# Stress across a strained SiGe stripe: four blocks that give the exact shear-lag profile

A strained stripe with free side walls relaxes near its edges by shearing the layer beneath it. Four blocks joined by springs reproduce the resulting stress profile exactly at the points where the blocks meet. The example is a model of a condensed SiGe-on-insulator stripe with 50 percent Ge, bonded to a buried oxide.

## Premises and conventions

The stripe has width $L$ along $x$, thickness $h$ along $z$, and is long along $y$. The origin $x=0$ lies at mid-width, so the side walls are at $x=\pm L/2$. Tension is positive and compression negative. The premises are:

- Before the side walls are free, the stripe has a uniform stress $\sigma_{xx}=s_0$ and the oxide is unsheared. The displacement $u(x)$ is measured from this state.
- Strains are small, elasticity is linear, and the strain along $y$ does not change during relaxation.
- The stress $s(x)=\sigma_{xx}$ is uniform through $h$, and $\sigma_{zz}=0$ in the stripe.
- The oxide has thickness $t$ and shear modulus $G$. It is bonded without slip to the stripe and to a rigid base. Under each point of the stripe its shear strain is $u/t$, so it pulls the stripe back with a force $Gu/t$ per area.

Take a (001) layer with the stripe along [010]. A strain change $e$ along $x$ then comes with a strain change $-C_{12}e/C_{11}$ along $z$, because $\sigma_{zz}$ stays zero. The stress change is $C'e$, with the plane-strain modulus

$$C'=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

Hooke's law and the force balance of a short piece of stripe are

$$s=s_0+C'\frac{du}{dx},\qquad h\frac{ds}{dx}=\frac{G}{t}\,u .$$

Inserting the first into the second gives

$$\frac{d^2u}{dx^2}=\frac{u}{q^2},\qquad q=\sqrt{\frac{C'ht}{G}} .$$

The length $q$ combines the stretching stiffness of the stripe with the shear stiffness of the oxide.

## From the stripe to four blocks

Cut the stripe into four cells of width $a=L/4$. The cell centres are at $x=\pm a/2$ and $\pm 3a/2$, and the inner cell boundaries are at $x=-a,\,0,\,a$. Each cell becomes a block that carries the displacement of its centre. Each inner boundary becomes a bond that carries the stress there.

The spring constants follow from the differential equation. Around any point $x_m$ its solution has the form

$$u=A\cosh\frac{x-x_m}{q}+B\sinh\frac{x-x_m}{q},$$

with $A=u(x_m)$ and $B=q\,u'(x_m)$. Two relations follow.

1. Integrate over a cell centred at $x_m$. The sinh term cancels, and
$$\int_{x_m-a/2}^{x_m+a/2}u\,dx=b\,u(x_m),\qquad b=2q\sinh\frac{a}{2q}.$$
2. Take the difference between the two cell centres beside a boundary at $x_m$. The cosh term cancels, and
$$u(x_m+a/2)-u(x_m-a/2)=b\,u'(x_m).$$

The same length $b$ appears in both. Per unit length of stripe, a block is therefore tied to the base by a shear spring $\kappa$, and neighbouring blocks are joined by a stretching spring $k$:

$$\kappa=\frac{Gb}{t},\qquad k=\frac{C'h}{b},\qquad r=\frac{\kappa}{k}=\frac{b^2}{q^2}=4\sinh^2\frac{a}{2q}.$$

No approximation has entered beyond the premises above.

## Solving the four-block model

Let $s_j$ be the stress at $x=ja$. The free walls give $s_{-2}=s_2=0$. The bonds and the blocks obey

$$h(s_j-s_0^{\ast})=k\,(u_{j+1/2}-u_{j-1/2}),\qquad h(s_{j+1}-s_j)=\kappa\,u_{j+1/2}.$$

Here $s_0^{\ast}$ denotes the initial stress, called $s_0$ above, to keep it apart from the centre stress $s_{j=0}$. Subtract the force balances of two neighbouring blocks and replace the displacement difference by the bond law:

$$(2+r)s_j-s_{j+1}-s_{j-1}=r\,s_0^{\ast},\qquad j=-1,0,1.$$

In matrix form,

$$\begin{pmatrix}2+r&-1&0\\-1&2+r&-1\\0&-1&2+r\end{pmatrix}
\begin{pmatrix}s_{-1}\\s_{j=0}\\s_1\end{pmatrix}
=r\,s_0^{\ast}\begin{pmatrix}1\\1\\1\end{pmatrix}.$$

By symmetry $s_{-1}=s_1$. Two equations remain:

$$(2+r)s_1-s_{j=0}=r\,s_0^{\ast},\qquad (2+r)s_{j=0}-2s_1=r\,s_0^{\ast}.$$

Their solution is

$$\frac{s_{j=0}}{s_0^{\ast}}=\frac{r(r+4)}{r^2+4r+2},\qquad
\frac{s_{\pm1}}{s_0^{\ast}}=\frac{r(r+3)}{r^2+4r+2}.$$

The difference of the two numerators is $r$, which is positive. The stress at mid-width therefore has a larger magnitude than the stress a quarter width away.

## The general statement

The continuous stripe has the boundary conditions $s(\pm L/2)=0$, which fix $du/dx=-s_0/C'$ at both walls. This removes the even part of $u$ and leaves

$$u(x)=-\frac{s_0q}{C'}\,\frac{\sinh(x/q)}{\cosh(L/2q)}.$$

Hooke's law then gives the shear-lag profile

$$\boxed{\,s(x)=s_0\left[1-\frac{\cosh(x/q)}{\cosh(L/2q)}\right]\,}$$

To compare it with the blocks, write $2+r=2\cosh\theta$. Since $r=4\sinh^2(a/2q)$, this means $\theta=a/q$. With $L=4a$,

$$\cosh\frac{L}{2q}=\cosh2\theta=2\cosh^2\theta-1=\frac{r^2+4r+2}{2}.$$

At $x=0$ the boxed formula becomes $s_0[1-2/(r^2+4r+2)]$. At $x=\pm a$ it becomes $s_0[1-(2+r)/(r^2+4r+2)]$. These are the two block results.

## Numbers for the SiGe-on-insulator model

The stripe is 200 nm wide and 20 nm thick, on 25 nm of oxide. The assumed elastic constants of the SiGe are $C_{11}=$ 150 GPa and $C_{12}=$ 55 GPa. The assumed shear modulus of the oxide is 30 GPa, and the assumed initial stress is −2 GPa. All results below belong to this model.

The steps are:

- plane-strain modulus: $C'=$ 130 GPa
- shear-lag length: $q=$ 46.5 nm
- cell width: $a=$ 50 nm
- spring length: $b=$ 52.4 nm
- spring ratio: $r=$ 1.27

| Position | Four blocks, stress (GPa) | General formula, stress (GPa) |
|---|---:|---:|
| $x=0$ | −1.54 | −1.54 |
| $x=\pm L/4$ | −1.25 | −1.25 |
| $x=\pm L/2$ | 0 | 0 |

The displacements agree as well. The force balances of the two right-hand blocks give $u_{1/2}=$ 0.0929 nm and $u_{3/2}=$ 0.397 nm. The continuous solution at $x=a/2$ and $x=3a/2$ gives 0.0929 nm and 0.397 nm. Both are positive: the compressed stripe expands outward.

The position $x$ runs from one side wall to the other in the plot of the stress $s(x)$, with $L=$ 200 nm, $q=$ 46.5 nm and $s_0=$ −2 GPa held fixed. The four-block stresses at the cell boundaries and walls lie on the curve of the general formula. The compression is strongest at mid-width and falls to zero at the walls, most steeply near them.

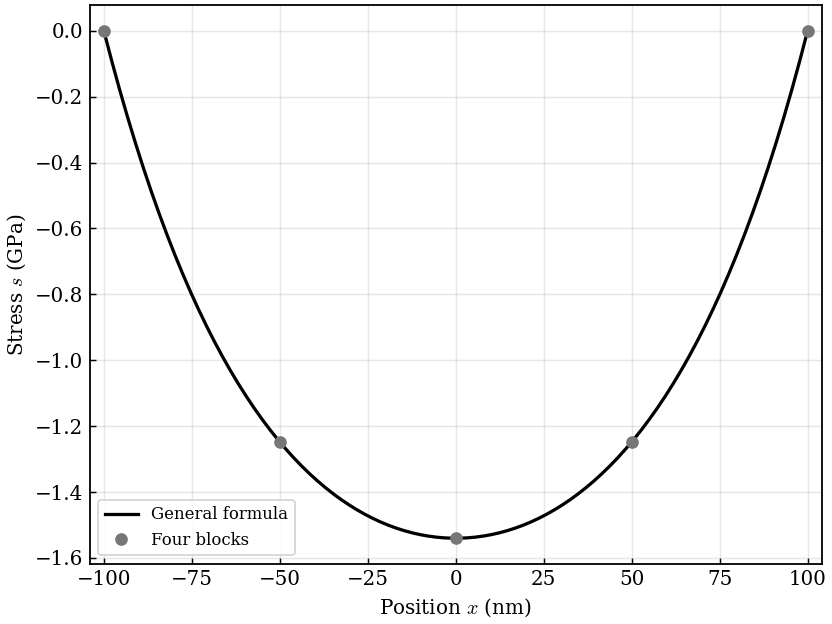

## What changes with simple springs

A direct discretisation uses the cell width $a$ in both springs, in place of $b$. The matrix stays the same, but the ratio becomes $r_a=a^2/q^2$. The solution still has the cosh form, now with $2\sinh(\theta/2)=a/q$. Its decay length is

$$q_a=\frac{a}{\theta}=q\,\frac{\sinh(\theta/2)}{\theta/2}.$$

Since $\sinh z>z$ for $z>0$, $q_a$ exceeds $q$, and the simple springs underestimate the magnitude of the stress at mid-width. In the example $q_a=$ 48.6 nm, and the centre stress is −1.50 GPa instead of −1.54 GPa. With more and narrower cells $\theta$ tends to zero, and $q_a$ tends to $q$.

## Using the profile

**Stress kept at mid-width.** To keep a fraction $f$ of $s_0$ at $x=0$, set $1-1/\cosh(L/2q)=f$. The required width is

$$L_f=2q\,\operatorname{arcosh}\frac{1}{1-f}.$$

For $f=$ 0.9 the model needs $L_f=$ 278 nm.

**Mean stress.** Averaging the profile over the width gives

$$\bar s=s_0\left[1-\frac{2q}{L}\tanh\frac{L}{2q}\right].$$

For the example, $\bar s=$ −1.09 GPa. Its magnitude is smaller than that of the centre stress, because $\cosh(x/q)$ has its minimum at $x=0$.

**Shear at the edge.** The force per area between stripe and oxide is $Gu/t$. At the wall its magnitude is

$$|\tau_{\rm edge}|=|s_0|\,\frac{h}{q}\tanh\frac{L}{2q},$$

which is 0.837 GPa here.

## Exercises

**1. Two blocks.** Cut the stripe into two cells of width $L/2$ and find the centre stress.

*Solution.* One bond remains, with zero stress at both walls, so $(2+r)s=r\,s_0$. The spring ratio is now $r=4\sinh^2(L/4q)$. Since $2+r=2\cosh(L/2q)$, the result is $s=s_0[1-1/\cosh(L/2q)]$. Two blocks already give the exact centre stress; four add the quarter points.

**2. A germanium stripe.** Keep the geometry and the assumed oxide, but use pure Ge with $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, Råsander 2015). Find $q$ and the fraction of the initial stress kept at mid-width.

*Solution.* The modulus is $C'=$ 111 GPa, which gives $q=$ 43.0 nm and a kept fraction of 0.806. The SiGe model keeps 0.770. The lower $C'$ shortens $q$, so relaxation from the walls reaches less far inward.

**3. A thicker oxide.** By what factor must $L$ grow to keep the same centre stress if $t$ is doubled?

*Solution.* For fixed $s_0$ the centre stress depends on $L/q$, and $q$ is proportional to $\sqrt t$. The width must grow by the factor $\sqrt2$.